Student: The damped oscillator is supposed to obey

∂W/∂t = [(κ/2 + iω) ∂(αW)/∂α + c.c.] + κN ∂²W/∂α∂α*,   N = n̄ + (1 − s)/2.   (1)

Here ω is its angular frequency, κ its energy decay rate and n̄ the bath occupation, and s = 1, 0, −1 selects the P, Wigner or Q function. But this has the damping at full strength from the first instant. Where did we assume that the bath responds without delay?

Lecturer: Let us postpone that assumption, the Markov assumption, and see which step needs it. Couple the mode a to bath modes bₖ with detunings Δₖ and real couplings gₖ. In the frame rotating at ω,

H/ħ = Σ Δₖ bₖ†bₖ + Σ gₖ(a†bₖ + a bₖ†).

We keep three premises throughout: this Hamiltonian, a product state of mode and bath at t = 0, and independent thermal bath modes with a common occupation n̄, the Bose value at ω. Integrating the Heisenberg equation for bₖ and inserting the result into that for a gives

da/dt = −∫₀ᵗ K(t − t′) a(t′) dt′ − i Σ gₖ bₖ(0) exp(−iΔₖt),

with the kernel K(t) = Σ gₖ² exp(−iΔₖt). By linearity a(t) = u(t)a(0) + Σ vₖ(t)bₖ(0), where

du/dt = −∫₀ᵗ K(t − t′) u(t′) dt′,   u(0) = 1.   (2)

The commutator [a, a†] = 1 requires Σ|vₖ|² = 1 − |u|².

Student: Those are operators. How do you get a distribution without a master equation?

Lecturer: Define W through its characteristic function,

χ(ξ) = ⟨exp(ξa† − ξ*a)⟩ exp(s|ξ|²/2) = ∫ W exp(ξα* − ξ*α) d²α.

The average factorises, and each bath mode contributes exp[−(n̄ + ½)|vₖξ|²]. Hence χ(ξ, t) = χ(u*ξ, 0) exp[−N(1 − |u|²)|ξ|²]. Transforming back and restoring the rotation, we find that W(α, t) is the integral of W(α′, 0) against the Green function

G = (πσ)⁻¹ exp[−|α − uα′ exp(−iωt)|²/σ],   σ = N(1 − |u|²).   (3)

The variance σ is the mean squared distance from the centre, and σ = 0 means a delta function. For real positive u, put γ(t) = −(2/u) du/dt. The centre then shrinks at the rate γ/2 and dσ/dt = γ(N − σ), so G obeys (1) with γ(t) in place of κ.

Student: Then the Gaussian form owes nothing to the Markov assumption.

Lecturer: Right. The assumption enters in (2). A flat spectrum, Σ gₖ² δ(Δ − Δₖ) = κ/2π, gives K(t) = κδ(t). Half the weight of the delta function lies inside the integral, so u = exp(−κt/2) and γ = κ. That is (1). A coherent state |α₀⟩ starts with a delta function for P, which by (3) becomes a Gaussian centred at α₀ exp(−iωt − κt/2) with variance n̄[1 − exp(−κt)].

Student: Now give the bath a memory.

Lecturer: Take the Lorentzian spectrum (κ/2π)/(1 + Δ²τ²), extended over all detunings. It has the same value at resonance, and its kernel is K(t) = (κ/2τ) exp(−|t|/τ), so τ is the memory time. Differentiating (2) gives

τ d²u/dt² + du/dt + κu/2 = 0,

with du/dt = 0 at t = 0. For ε = κτ < ½ the solution is real and positive:

u = [r₊ exp(−r₋t) − r₋ exp(−r₊t)]/(r₊ − r₋),   r± = [1 ± √(1 − 2ε)]/(2τ).   (4)

To leading order in ε at fixed t/τ this gives γ(t) = κ[1 − exp(−t/τ)]. Drift and diffusion due to the bath both switch on over the time τ.

For t ≫ τ the slow exponential remains. To first order in ε its rate is r₋ = (κ/2)(1 + ε/2) and its coefficient is 1 + ε/2, so

u² ≈ (1 + ε) exp[−κ(1 + ε/2)t].   (5)

Inserted into (3), this is the first correction to the Green function.

Student: The rate and the prefactor change by amounts of order ε. If ε is small, why should I care?

Lecturer: Because the variance is proportional to η = 1 − u², which starts from zero. For τ ≪ t ≪ 1/κ, equation (5) gives η ≈ κ(t − τ) instead of κt. The relative change is −τ/t, and a large cat state loses its fringes at small t.

Take the state |α₀⟩ + |−α₀⟩ with α₀ real. Apart from normalisation, its Wigner function is

exp(−2|α − α₀|²) + exp(−2|α + α₀|²) + 2 exp(−2|α|²) cos(4α₀ Im α).

Integrate this against (3) with s = 0, in the rotating frame. Completing the squares gives, up to a common factor,

exp(−|α − uα₀|²/w) + exp(−|α + uα₀|²/w) + 2 exp(−|α|²/w) V cos(2uα₀ Im α/w),

where w = u²/2 + σ = ½ + n̄η and the fringe visibility is

V = exp[−2α₀²(2n̄ + 1)η/(1 + 2n̄η)].   (6)

Student: Turn that into a lifetime. How far does it move?

Lecturer: Define the lifetime by V = 1/e. For α₀² > ½ this happens when η reaches

ηₑ = 1/[2α₀²(2n̄ + 1) − 2n̄].

The Markov lifetime is therefore t₀ = −ln(1 − ηₑ)/κ. With memory the lifetime t₁ follows from (5), which gives κ(1 + ε/2)t₁ − ε ≈ κt₀. For ε ≪ 1 and t₀ ≫ τ,

t₁ − t₀ ≈ τ(1 − κt₀/2).   (7)

For α₀² ≫ 1 we have κt₀ ≈ 1/[2α₀²(2n̄ + 1)], and so

(t₁ − t₀)/t₀ ≈ 2α₀²(2n̄ + 1)ε.   (8)

The size of the cat multiplies the small parameter.

Student: I still want numbers. What happens in an aluminium 3D microwave cavity?

Lecturer: Model it as one mode that loses its energy through a narrow-band port. Assume ω/2π = 5 GHz, a bath temperature of 50 mK, 1/κ = 1 ms and τ = 1 µs, which corresponds to a spectral half-width of 159 kHz. All four are assumed parameters, so the results belong to the model and are not properties of aluminium. They give n̄ = 0.00830 and ε = 0.0010.

Here are four cats. The full delay comes from solving 1 − u² = ηₑ numerically with (4), and the percentage is that delay divided by t₀.

α₀² = 2: t₀ = 284 µs; delay from (7) 0.858 µs; full delay 0.859 µs, or 0.30%.
α₀² = 10: t₀ = 50.5 µs; delay from (7) 0.975 µs; full delay 0.976 µs, or 1.9%.
α₀² = 50: t₀ = 9.89 µs; delay from (7) 0.995 µs; full delay 0.996 µs, or 10%.
α₀² = 500: t₀ = 0.984 µs; delay from (7) 1.00 µs; full delay 0.838 µs, or 85%.

Student: Your first correction overshoots for the last cat.

Lecturer: There t₀ is about equal to τ, which violates the premise t₀ ≫ τ of (7), so we need (4). For the other three the two delays agree to better than one percent.

The relative delay climbs almost in proportion to the size of the cat, far above ε itself, as you see when (t₁ − t₀)/t₀ is plotted against α₀² at fixed ε = 0.0010 and n̄ = 0.00830. The first correction (7) follows the full result until t₀ comes down towards τ, which it reaches at α₀² ≈ 490. For larger cats the full curve still rises, but more slowly, and (7) overshoots more and more.

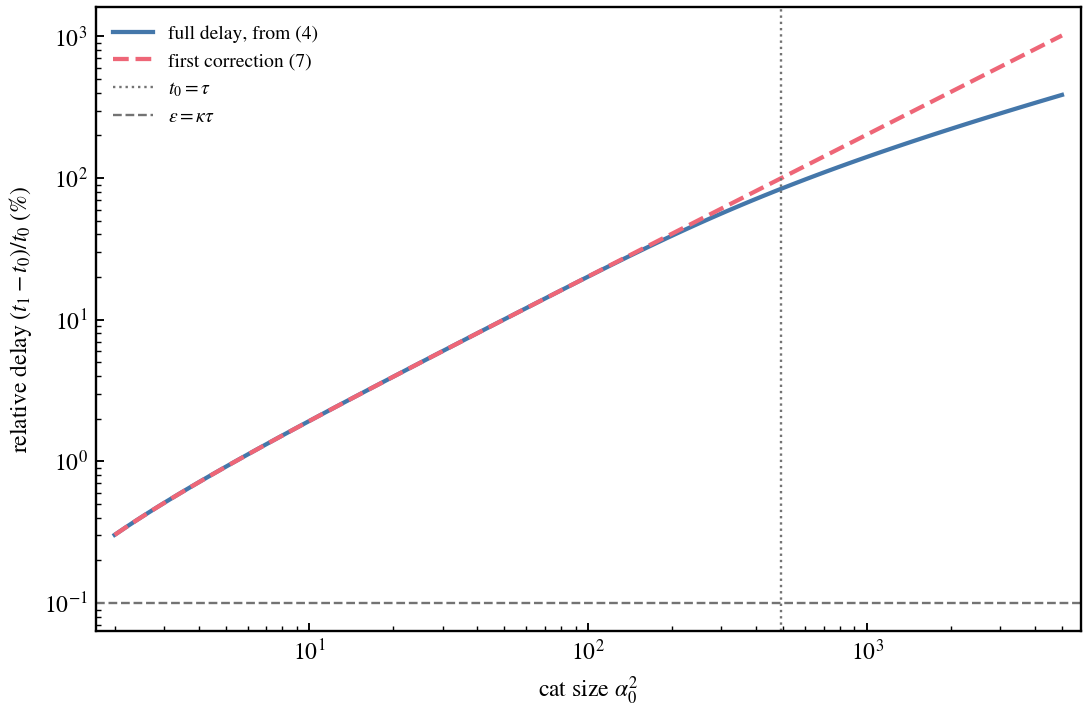

Student: Couldn't I justify (1) by checking that the energy decays at the rate κ?

Lecturer: That check is much less sensitive. In this model the late-time energy decay rate 2r₋ exceeds κ by 0.050%. Yet for α₀² = 50, equations (4) and (6) give V = 0.407 at t₀, where (1) predicts 0.368, and the lifetime is longer by about a tenth. For the decay rate, the Markov assumption needs κτ ≪ 1. For the lifetime of a large cat it needs 2α₀²(2n̄ + 1)κτ ≪ 1, and for this cat that quantity is 0.102.